# Leggett's upper bound on the superfluid fraction

## On the premises

Take $N$ bosons of mass $m$, all in one internal state, at $T=0$ in a box that is periodic along $x$ with length $L$. The transverse coordinates $\mathbf r_\perp$ are confined or periodic. The Hamiltonian is

$$H=\sum_{\ell=1}^N\frac{\mathbf p_\ell^2}{2m}+V(\mathbf r_1,\dots,\mathbf r_N).$$

Here $V$ is real, symmetric under exchange, independent of the momenta and periodic in each $x_\ell$. It may contain an external potential and pair interactions, dipolar ones included. The ground state $\Psi_0$ is assumed nondegenerate and isolated in the spectrum. Since $H$ is real, $\Psi_0^*$ is also a ground state, so $\Psi_0$ can be chosen real.

With $n(\mathbf r)$ the ground-state density, define

$$\bar n(x)=\int n\,d^2r_\perp,\qquad \langle g\rangle=\frac1L\int_0^L g(x)\,dx ,$$

so that $N=L\langle\bar n\rangle$. Assume $\bar n>0$ everywhere.

## On why a twist measures superfluidity

Require the wave function to gain a factor $e^{i\theta}$ whenever one $x_\ell$ increases by $L$, and call the lowest energy $E(\theta)$. Complex conjugation reverses $\theta$, so $E$ is even. The superfluid fraction along $x$ is defined, for $\theta\to0$ at fixed $N$ and $L$, by

$$E(\theta)-E(0)=f_s\,\frac{N\hbar^2\theta^2}{2mL^2}+O(\theta^4).\tag{1}$$

To see its meaning, write $\Psi=\exp(i\theta\sum_\ell x_\ell/L)\,\Phi$ with $\Phi$ periodic. Each $p_{x\ell}$ is shifted by $\hbar\theta/L$, so the Hamiltonian acting on $\Phi$ is

$$H-wP+\tfrac12Nmw^2,\qquad w=-\frac{\hbar\theta}{mL},$$

where $P$ is the total momentum along $x$. The operator $H-wP$ governs the gas in coordinates that follow an external potential moving at velocity $w$. By (1), its lowest eigenvalue is $E(0)-\tfrac12(1-f_s)Nmw^2$ to second order. The Hellmann–Feynman theorem then gives the mean momentum $(1-f_s)Nmw$: the fraction $f_s$ does not follow the potential. Undoing the shift shows that the twisted state $\Psi$ carries momentum $f_sN\hbar\theta/L$.

## On why the interactions drop out

Choose the trial state

$$\Psi=\Psi_0\exp\Big[i\sum_\ell\varphi(x_\ell)\Big],\qquad \varphi(x+L)=\varphi(x)+\theta,$$

with $\varphi$ real. It is normalised, symmetric and correctly twisted. Because $|\Psi|^2=\Psi_0^2$, the mean of $V$ is unchanged, whatever the strength of the interactions. Because $\Psi_0$ is real, the kinetic energy has no cross term:

$$|\nabla_\ell\Psi|^2=|\nabla_\ell\Psi_0|^2+\Psi_0^2\,\varphi'(x_\ell)^2 .$$

Summing over $\ell$ and integrating over the remaining coordinates turns $\Psi_0^2$ into $\bar n$. The variational principle gives

$$E(\theta)-E(0)\le\frac{\hbar^2}{2m}\int_0^L\bar n\,\varphi'^2\,dx.\tag{2}$$

## On why the best gradient is proportional to $1/\bar n$

Set $K=\int_0^L dx/\bar n=L\langle1/\bar n\rangle$. Expanding the square below and using $\int_0^L\varphi'\,dx=\theta$ proves the identity

$$\int_0^L\bar n\,\varphi'^2\,dx=\frac{\theta^2}{K}+\int_0^L\bar n\left(\varphi'-\frac{\theta}{K\bar n}\right)^2dx .$$

The last integral is non-negative and vanishes for $\varphi'=\theta/(K\bar n)$. This choice makes the particle current $\hbar\bar n\varphi'/m$ the same through every cross-section.

The right side of (2) is now $\hbar^2\theta^2/(2mK)$. Divide by $N\hbar^2\theta^2/(2mL^2)$, use (1) and let $\theta\to0$:

$$\boxed{\,f_s\le f_L\equiv\frac{1}{\langle\bar n\rangle\,\langle1/\bar n\rangle}\,}\tag{3}$$

A constant factor in $\bar n$ cancels, so the transversely averaged density may replace the transversely integrated one.

## On what the bound implies

The Cauchy–Schwarz inequality gives $\langle\bar n\rangle\langle1/\bar n\rangle\ge1$, with equality just for constant $\bar n$. Any modulation of $\bar n$ therefore forces $f_s<1$ at zero temperature. If $\bar n\le\epsilon\langle\bar n\rangle$ on a fraction $\eta$ of the length, then $\langle1/\bar n\rangle\ge\eta/(\epsilon\langle\bar n\rangle)$, and hence $f_s\le\epsilon/\eta$.

If $V$ is invariant under a common translation of all particles along $x$, the nondegenerate ground state has constant $\bar n$ and $f_L=1$. To display a crystal in $\bar n$, the many-body problem must thus include a potential that pins it.

## On when equality holds

In Gross–Pitaevskii (GP) theory the state is a single field $\psi=\sqrt n\,e^{i\varphi}$, which can break translation symmetry by itself. Let all energy terms other than the kinetic one depend on $n$ alone. Then

$$E[\psi]=E_0[n]+\frac{\hbar^2}{2m}\int n\,|\nabla\varphi|^2\,d^3r ,$$

where $E_0$ includes the kinetic energy of $\sqrt n$. Assume that the ground-state density is positive inside the box and minimises $E_0$ with positive second variation, apart from rigid translations that cost no energy.

The phase term is of order $\theta^2$, so it shifts the density by order $\theta^2$. Since $E_0$ is stationary, that shift changes the energy by order $\theta^4$. The ground-state density may therefore be used in

$$f_s=\frac{L^2}{N\theta^2}\,\min_\varphi\int n\,|\nabla\varphi|^2\,d^3r ,\tag{4}$$

where $\varphi(\mathbf r)$ has twist $\theta$ and may depend on all three coordinates. Restricting it to functions of $x$ reproduces (3).

The integral is strictly convex in $\nabla\varphi$. Its minimiser is thus unique up to a constant and is the solution of $\nabla\cdot(n\nabla\varphi)=0$ with no flux through the walls. The phase with $\varphi'\propto1/\bar n(x)$ solves this equation when $\partial_x(n/\bar n)=0$, and not otherwise. Within GP theory,

$$f_s=f_L\quad\Longleftrightarrow\quad n(\mathbf r)=\bar n(x)\,\rho(\mathbf r_\perp).$$

For a nonseparable density, transverse flow lowers the energy and the inequality is strict.

## On the effective mass

The twist corresponds to a quasimomentum $\hbar q=\hbar\theta/L$ per particle. Define $m^*$ by $[E(\theta)-E(0)]/N=\hbar^2q^2/(2m^*)+O(q^4)$. Comparison with (1) gives

$$f_s=m/m^*.\tag{5}$$

This relation does not require separability. Within GP theory, separability makes $m/m^*$ equal to $f_L$.

## On what the sound-speed ratio requires

Add three premises to GP theory. First, an external potential holds the modulation in place. Second, the gas is extended and uniform along $y$. Third, waves much longer than the period obey local equilibrium, with $\delta\mu=\mu'\,\delta n$ and the same $\mu'>0$ for propagation along $x$ and $y$. Here $\mu$ is the chemical potential and $n_0+\delta n$ is the density averaged over a period.

Let $\mathbf v$ be $\hbar/m$ times the gradient of the averaged phase. The momentum of the twisted state gives the current $J_x=n_0f_sv_x$. Along $y$ a linear phase solves $\nabla\cdot(n\nabla\varphi)=0$, so the fraction in that direction is 1 and $J_y=n_0v_y$. The linearised continuity and Josephson equations are

$$\partial_t\delta n=-\nabla\cdot\mathbf J,\qquad m\,\partial_t\mathbf v=-\mu'\,\nabla\delta n .$$

Eliminating $\mathbf v$ yields $\partial_t^2\delta n=c_0^2(f_s\partial_x^2+\partial_y^2)\,\delta n$, with $c_0^2=n_0\mu'/m$. Hence

$$\frac{c_x^2}{c_y^2}=f_s=\frac{m}{m^*}.\tag{6}$$

## On a lattice that is free to move

Drop the first premise, and let a spontaneous modulation have displacement $u(x,t)$ and velocity $w=\partial_tu$. The relation for the current now holds in the lattice frame, $J-n_0w=n_0f_s(v-w)$, with all flows along $x$. Assume an elastic energy density $\tfrac12mn_0b^2(\partial_xu)^2$, where $b$ is a speed, and no coupling between strain and density. Momentum balance reads

$$\partial_tJ=-c_0^2\,\partial_x\delta n+n_0b^2\,\partial_x^2u .$$

For a wave of speed $c$, continuity gives $c\,\delta n=J$. The Josephson equation then gives $n_0v=c_0^2J/c^2$, and momentum balance gives $n_0w=(c^2-c_0^2)J/b^2$. Inserting both into the current leaves $Q(c^2)=0$, where

$$Q(s)=(1-f_s)s^2-\big[(1-f_s)c_0^2+b^2\big]s+f_sc_0^2b^2 .$$

For $0<f_s<1$, $Q$ is positive at $s=0$ and at large $s$, whereas $Q(f_sc_0^2)=-f_s(1-f_s)^2c_0^4$ and $Q(c_0^2)=-(1-f_s)b^2c_0^2$ are negative. There are thus two sound branches, with $c_-^2<f_sc_0^2$ and $c_+^2>c_0^2$. The lower one reaches the pinned value $f_sc_0^2$ in the limit $b\to\infty$.

## Illustration: a model of modulated ¹⁶⁶Er

Take atoms of mass 166 amu. Model the state near the supersolid transition by an assumed separable GP ground state with one harmonic in its amplitude:

$$\bar n\propto(1+a\cos kx)^2,\qquad k=2\pi/d,\qquad 0\le a<1 .$$

The box holds a whole number of periods $d$, and $a=0$ is the unmodulated superfluid.

The mean of $(1+a\cos kx)^2$ is $1+a^2/2$. Differentiating $\langle(p+a\cos kx)^{-1}\rangle=(p^2-a^2)^{-1/2}$ with respect to $p$ at $p=1$ gives $\langle(1+a\cos kx)^{-2}\rangle=(1-a^2)^{-3/2}$. Since the bound is saturated,

$$f_s=\frac{(1-a^2)^{3/2}}{1+a^2/2}=1-2a^2+O(a^4).\tag{7}$$

To first order in $\theta$, the local flow speed is

$$\frac{\hbar\varphi'}{m}=\frac{\hbar\theta}{mL}\,\frac{(1-a^2)^{3/2}}{(1+a\cos kx)^2}.$$

Assume $a$ = 0.3, $d$ = 2.5 µm, 20 periods and 50000 atoms, so that $L$ = 50 µm. For a twist of 0.1 rad the model gives, to leading order in the twist:

| Quantity | Value |
|---|---|
| Ratio of largest to smallest $\bar n$ | 3.45 |
| $f_s=f_L$ | 0.8307 |
| $m^*/m$ | 1.20 |
| $[E(\theta)-E(0)]/k_B$ | 0.243 nK |
| Flow speed at density maxima | 0.393 µm/s |
| Flow speed at density minima | 1.36 µm/s |

If the same profile is held by an external potential under the premises of (6), then $c_x/c_y$ = 0.911.

The value of $f_s$ can be checked without a trial phase. By (4), a noninteracting particle with the same ground-state density has the same $m^*$. The nodeless function $1+a\cos kx$ is the zero-energy ground state in the potential

$$U(x)=\frac{\hbar^2k^2}{2m}\left[\frac{1}{1+a\cos kx}-1\right].$$

Diagonalise this one-particle problem in the plane waves $e^{i(q+\nu k)x}$, with integers $|\nu|\le10$ and $q/k$ = 0.001. The lowest eigenvalue divided by $\hbar^2q^2/2m$ gives $m/m^*$ = 0.8307, in agreement with (5) and (7).

The superfluid fraction (7), which depends on $a$ alone, is plotted against $a$ together with the expansion $1-2a^2$, cut off at zero, and the plane-wave value at $a$ = 0.3. The expansion holds for weak modulation but falls too fast, reaching zero at $a=1/\sqrt2$, where $f_s$ is still 0.28. The full result vanishes only as $a\to1$, when the density minima become nodes.

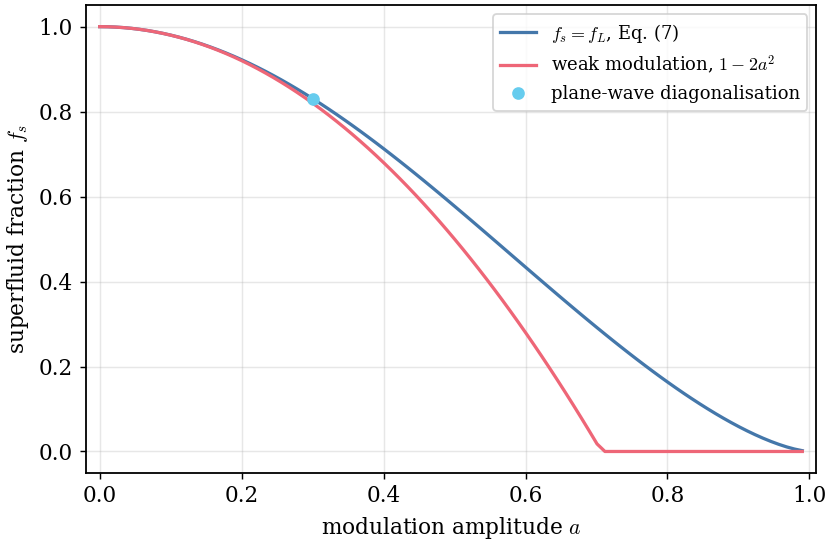

